# Sizing gold nanoparticles from integral breadths

Gold nanoparticles lie on oxidised silicon, and their X-ray reflections are broad. Two unknowns are sought: the particle diameter $D$ and the number $n$ of particles per substrate area. Each time the text stops with a question, write down an answer before reading on.

## 1. Premises and conventions

- Every particle is a strain-free single crystal with the shape of a sphere, and all have the same diameter $D$.
- Scattering is kinematic, and different particles scatter incoherently.
- The Bragg angle is $\theta$, the detector angle is $2\theta$, and the wavelength is $\lambda$.
- The scattering coordinate is $2\sin\theta/\lambda$. Its deviation from the centre of a reflection is $s$.
- The integral breadth is the peak area divided by the peak height. It is called $\beta_s$ on the $s$ scale and $\beta$ on the $2\theta$ scale, where it is in radians in all formulas.
- Crystal orientations are spread evenly over the angular width of a reflection, and the structure and geometry factors are constant across it.
- Relations between $s$ and $2\theta$ are taken to first order in the deviation from the peak centre.

## 2. From a sphere to a breadth

Put the $z$ axis along the diffraction vector and cut the crystal into thin columns parallel to $z$. A column at $(x,y)$ has length $L(x,y)$.

The even spread of orientations integrates the intensity over the two reciprocal directions perpendicular to $z$, with the small piece of the reciprocal-space sphere replaced by its tangent plane. By Parseval's theorem, this integration turns the squared amplitude of the whole crystal into a sum of squared column amplitudes:

$$I(s)\propto\int dA\,\left|\int_0^{L}e^{-2\pi i s z}\,dz\right|^2=\int dA\,\frac{\sin^2(\pi L s)}{(\pi s)^2}.$$

**Stop and predict.** How do the height and the area of one column's profile depend on $L$?

At $s=0$ the integrand is $L^2$, which is its maximum because $|\sin u|\le|u|$. Parseval's theorem along $z$ gives the area $L$. Summed over the columns, the height is $\int L^2\,dA$ and the area is $\int L\,dA=V$, the crystal volume. Therefore

$$\beta_s=\frac{V}{\int L^2\,dA}=\frac{1}{\langle L\rangle_V},\qquad \langle L\rangle_V=\frac{\int L\cdot L\,dA}{\int L\,dA}.$$

The mean $\langle L\rangle_V$ is volume-weighted, since a column of cross-section $dA$ has volume $L\,dA$.

**Stop and predict.** Is $\langle L\rangle_V$ of a sphere equal to $D$, or smaller?

A column at distance $r$ from the axis has $L^2=D^2-4r^2$. Hence

$$\int L^2\,dA=\int_0^{D/2}(D^2-4r^2)\,2\pi r\,dr=\frac{\pi D^4}{8},\qquad V=\frac{\pi D^3}{6},$$

$$\langle L\rangle_V=\frac{3D}{4},\qquad \beta_s=\frac{4}{3D}.$$

The mean is smaller than $D$ because every column away from the axis is shorter than the diameter.

The full profile provides a second route to the same constant. For a sphere, $dA=(\pi/2)\,L\,dL$ in absolute value. With $k=2\pi D s$, integration over $L$ and division by the peak height give

$$\frac{I(s)}{I(0)}=\frac{4}{k^2}-\frac{8\sin k}{k^3}+\frac{8(1-\cos k)}{k^4}.$$

Its integral over $k$ from $0$ to $\infty$ is $4\pi/3$. Counting both sides of the peak and using $ds=dk/(2\pi D)$ returns $\beta_s=4/(3D)$.

**Stop and predict.** Which factor converts $\beta_s$ into a breadth in $2\theta$?

Differentiating $2\sin\theta/\lambda$ with respect to $2\theta$ gives $\cos\theta/\lambda$. A breadth on the $2\theta$ scale is thus $\lambda/\cos\theta$ times the breadth on the $s$ scale:

$$\boxed{\beta=\frac{4}{3}\,\frac{\lambda}{D\cos\theta}}$$

The integral-breadth Scherrer constant of the sphere is $4/3$. It holds for every reflection, because a sphere has the same columns along every direction.

## 3. The data

The following values are made for the exercise and rounded as data are. The wavelength is 0.15406 nm. Overlap between neighbouring reflections, background and instrumental broadening have been removed, and the areas include the complete tails.

| Reflection | $2\theta$ (degrees) | $\beta$ (degrees) |
|---|---:|---:|
| 111 | 38.19 | 1.58 |
| 200 | 44.39 | 1.57 |
| 220 | 64.58 | 1.73 |
| 311 | 77.57 | 1.91 |

The stated standard uncertainties are:

- 0.03 degrees for each breadth, independent from reflection to reflection;
- 2 % for a scale factor common to all breadths;
- 0.02 degrees for a common zero shift of the $2\theta$ scale.

A separate reading gives the gold volume per substrate area as an equivalent thickness $t=$ 0.50 nm, with standard uncertainty 0.02 nm. All these errors are independent of one another, and $\lambda$ is taken as exact.

## 4. Inferring the diameter

**Stop and predict.** The breadth is larger at 311 than at 111. Does this mean that the particles look smaller at high angle?

Solving the boxed relation for $D$, one reflection at a time, answers the question:

| Reflection | $D$ from this reflection (nm) |
|---|---:|
| 111 | 7.88 |
| 200 | 8.10 |
| 220 | 8.05 |
| 311 | 7.90 |

The diameter from 311 is not smaller than that from 111: the factor $1/\cos\theta$ takes up the growth of the breadth.

To combine the four readings, define

$$p=\frac{\lambda}{D},\qquad h_i=\frac{4}{3\cos\theta_i},\qquad \beta_i=p\,h_i.$$

The model is linear in $p$. With equal independent uncertainties $\sigma$, least squares minimises $\sum_i(\beta_i-p h_i)^2$. Setting the derivative with respect to $p$ to zero gives

$$\hat p=\frac{\sum_i h_i\beta_i}{\sum_i h_i^2},\qquad \hat D=\frac{\lambda}{\hat p}.$$

The data yield $\hat D=$ 7.98 nm. The corresponding mean column length is 5.98 nm.

### Does the angular dependence fit?

The sum $\chi^2=\sum_i(\beta_i-\hat p h_i)^2/\sigma^2$ has the expected value 3, from four readings less one fitted parameter. A common scale factor does not spoil the proportionality to $h_i$, because $\hat p$ takes it up.

The fit gives $\chi^2=$ 1.6, which is below the expected value.

**Stop and predict.** Would a breadth that is the same at all angles fit as well?

Its best value is the mean of the four breadths, so it too leaves an expected value of 3. It gives $\chi^2=$ 85, more than ten times that expectation. The data therefore favour the $1/\cos\theta$ dependence over a constant breadth.

The integral breadth $\beta$ is plotted against $2\theta$ for the four reflections, together with the fitted sphere relation for $\lambda=$ 0.15406 nm and $\hat D=$ 7.98 nm and with the best constant breadth. The readings follow the rising curve, whereas the constant lies above the two readings at low angle and below the two at high angle.

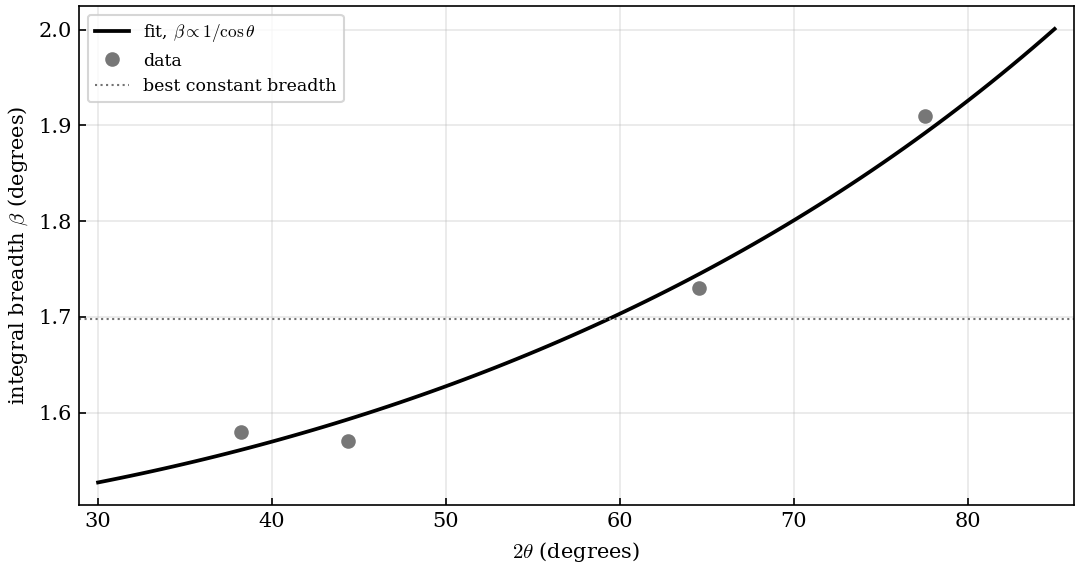

This comparison tests whether $\langle L\rangle_V$ is the same for the four reflections. The step from $\langle L\rangle_V$ to $D$ still rests on the premise of a sphere.

## 5. Carrying the errors into the diameter

**Independent breadth errors.** Since $\partial\hat p/\partial\beta_i=h_i/\sum_j h_j^2$, adding the squared contributions gives

$$\sigma_p^2=\sigma^2\,\frac{\sum_i h_i^2}{\left(\sum_j h_j^2\right)^2}=\frac{\sigma^2}{\sum_i h_i^2}.$$

From $D=\lambda/p$ follows $\delta D/D=-\delta p/p$ to first order. The relative uncertainty is

$$u_{\rm r}=\frac{\sigma}{\hat p\sqrt{\sum_i h_i^2}}.$$

**Stop and predict.** Does averaging over four reflections also reduce the common scale error?

It does not. Multiplying all $\beta_i$ by $1+c$ multiplies $\hat p$ by $1+c$, so to first order $\delta D/D=-c$, however many reflections are used. The relative uncertainty $u_{\rm c}$ is that of the scale factor itself.

**Zero shift.** A shift $\zeta$ of $2\theta$ changes each $\theta_i$ by $\zeta/2$ and each $h_i$ by $\delta h_i=h_i\tan\theta_i\,\zeta/2$. Differentiating $\hat p$ gives

$$\delta\hat p=\frac{\sum_i(\beta_i-2\hat p h_i)\,\delta h_i}{\sum_i h_i^2}.$$

With the fitted values $\hat p h_i$ put in place of $\beta_i$, this becomes

$$\frac{\delta D}{D}=\frac{\zeta}{2}\,\frac{\sum_i h_i^2\tan\theta_i}{\sum_i h_i^2}.$$

Inserting the standard uncertainty for $\zeta$ gives $u_{\rm z}$.

| Source | Relative uncertainty of $D$ (%) |
|---|---:|
| Independent breadth errors, $u_{\rm r}$ | 0.88 |
| Common scale, $u_{\rm c}$ | 2.0 |
| Zero shift, $u_{\rm z}$ | 0.010 |

The sources are independent, so their squares add:

$$u_D=\sqrt{u_{\rm r}^2+u_{\rm c}^2+u_{\rm z}^2}.$$

The result is $D=$ 7.98 ± 0.17 nm. The common scale makes the largest contribution, and adding reflections does not reduce it.

## 6. Inferring the number of particles

The equivalent thickness is the particle volume times the number per area, $t=n\pi D^3/6$. Thus

$$n=\frac{6t}{\pi D^3}.$$

**Stop and predict.** By what factor does a relative error of $D$ grow on its way into $n$?

Taking the logarithm and differentiating gives

$$\frac{\delta n}{n}=\frac{\delta t}{t}-3\,\frac{\delta D}{D},\qquad u_n=\sqrt{u_t^2+9u_D^2},$$

where $u_t$ is the relative uncertainty of $t$. The factor is 3 in magnitude.

The inferred density is $n=$ 1.88 × 10¹¹ cm⁻², with a standard uncertainty of 1.4 × 10¹⁰ cm⁻². Although $u_D$ is smaller than $u_t$, the factor 3 makes the diameter the larger source of error in $n$.

## 7. Check yourself

**Question 1.** Someone takes the mean column length for the diameter. What happens to the two inferred parameters?

*Answer.* The reported diameter is $3D/4$, here 5.98 nm. Since $n$ varies as $D^{-3}$, the reported density is too large by the factor $(4/3)^3=64/27$, or 2.37.

**Question 2.** Seen from above, what fraction $f$ of the substrate do the particles cover if none overlaps another in projection? What is its relative uncertainty?

*Answer.* Each particle covers $\pi D^2/4$, so

$$f=n\,\frac{\pi D^2}{4}=\frac{3t}{2D}.$$

This gives $f=$ 0.094. The errors of $n$ and $D$ are correlated, since $n$ was calculated from $D$. Writing $f$ in terms of the independent data $t$ and $D$ accounts for this:

$$u_f=\sqrt{u_t^2+u_D^2}.$$

The value is 4.6 %, against 7.7 % for $n$. The covered fraction is better determined than the number density because it contains $D^{-1}$ in place of $D^{-3}$.